# Choosing an implant for a tunable capacitor

A metal contact on an n-type semiconductor is to serve as a voltage-controlled capacitor at 400 K. The material values are close to those of gallium phosphide. The uniform donor density is $N_d = 2.9\times10^{15}$ cm⁻³, and an implant adds a Gaussian donor peak of height $N_p$, centre depth $R_p$ and standard deviation $\sigma = 140$ nm.

The curves come from a depletion-layer model; the black dots mark one design for which the full Poisson equation was also solved.

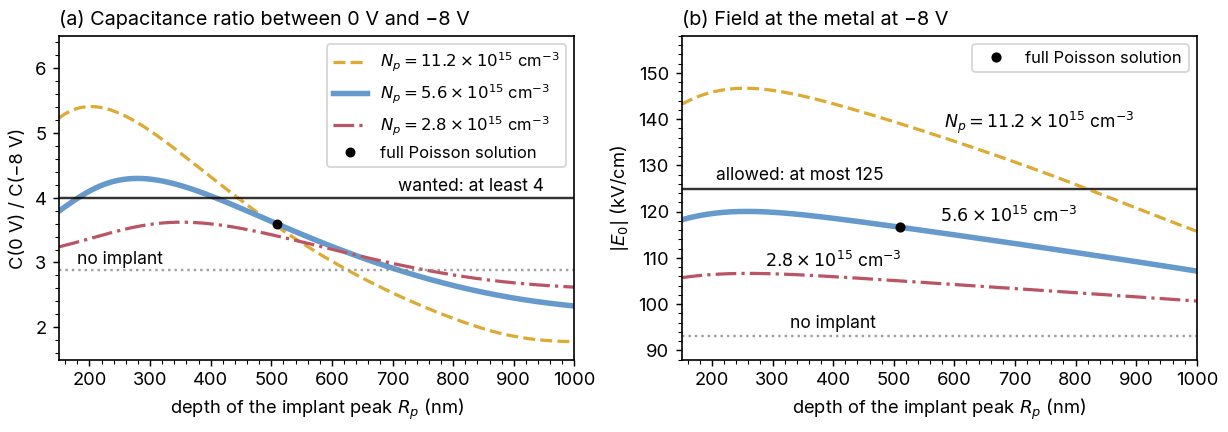

## Exercise

The circuit needs both limits drawn as black horizontal lines to be respected. Three implant heights $N_p$ are on offer.

1. Choose $N_p$ and a target depth $R_p$ that leave the most room for a depth error in either direction. How large may the error be?

2. An existing diode is the one marked by the black dots. Compare two changes to it: (A) double $N_p$ and keep the depth; (B) keep $N_p$ and move the peak to your depth from part 1. For the existing diode and both variants, find the depletion depth $w$ at −8 V and at 0 V. Use the results to explain what each change does to the capacitance ratio.

For part 2, use $C \propto 1/w$ and Gauss's law at −8 V, when the layer extends beyond the whole implant:

$$\frac{\varepsilon |E_0|}{q} = N_d\,w + \sqrt{2\pi}\,\sigma N_p, \qquad \frac{\varepsilon}{q} = 6.08\times10^{6}\ \text{V}^{-1}\,\text{cm}^{-1}$$

Here $|E_0|$ is the field at the metal, $\varepsilon$ the permittivity and $q$ the elementary charge.

## Solution

**1. The design**

The red curve in (a) stays below the required ratio at every depth drawn, so the lowest $N_p$ is out. The yellow curve meets the ratio only for peaks shallower than about 445 nm. In (b), however, it does not come down to the permitted field until about 820 nm. Its two acceptable ranges do not overlap.

That leaves $N_p = 5.6\times10^{15}$ cm⁻³. Its field is acceptable throughout panel (b), so the ratio alone sets the depth window. The blue curve crosses the line in (a) near 180 nm and again near 410 nm. The midpoint is

$$R_p \approx \frac{180+410}{2} \approx 295\ \text{nm},$$

with room for an error of about 110 nm either way. The target lies slightly deeper than the maximum of the curve because the ratio falls more gently on the deep side.

**2. Where the depletion edges go**

For the existing diode, the implant contributes

$$\sqrt{2\pi}\,(1.4\times10^{-5}\ \text{cm})(5.6\times10^{15}\ \text{cm}^{-3}) = 1.97\times10^{11}\ \text{cm}^{-2}.$$

The dot in (b) lies at about 117 kV/cm, which corresponds to a total of $7.11\times10^{11}$ cm⁻². Hence

$$w(-8\ \text{V}) = \frac{(7.11-1.97)\times10^{11}}{2.9\times10^{15}}\ \text{cm} = 1.77\ \text{µm}.$$

Dividing by the ratio at the dot in (a), about 3.6, gives $w(0) = 0.49$ µm.

The same steps, with the heights of the appropriate curves in both panels, give:

| Design | $w(-8\ \text{V})$ | $w(0\ \text{V})$ |
|---|---:|---:|
| Existing diode | 1.77 µm | 0.49 µm |
| A: doubled $N_p$ | 1.56 µm | 0.44 µm |
| B: peak at 295 nm | 1.84 µm | 0.43 µm |

An error of 1 kV/cm in reading the field changes $w(-8\ \text{V})$ by about 0.02 µm. For B, the metal surface cuts off just under 2 % of the Gaussian, which matters even less.

Change A pulls both edges inward by roughly a tenth, so their quotient hardly changes. This is why the blue and yellow curves cross so close to the dot in (a). The extra donors buy almost no tuning range, yet they push the field beyond its limit.

Change B moves the edges in opposite directions. At 0 V, the shallower donors stop the depletion layer closer to the metal. At −8 V, they lie well inside it, and a sheet of charge takes up voltage in proportion to its depth. Moving the implant towards the metal therefore leaves more voltage for depleting the uniform material beyond, and the outer edge advances.

**Choice:** $N_p = 5.6\times10^{15}$ cm⁻³ at $R_p \approx 295$ nm. To improve the existing diode, move its donors; do not add more at the same depth.

Time and hardware: the calculation behind this took 0.1 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
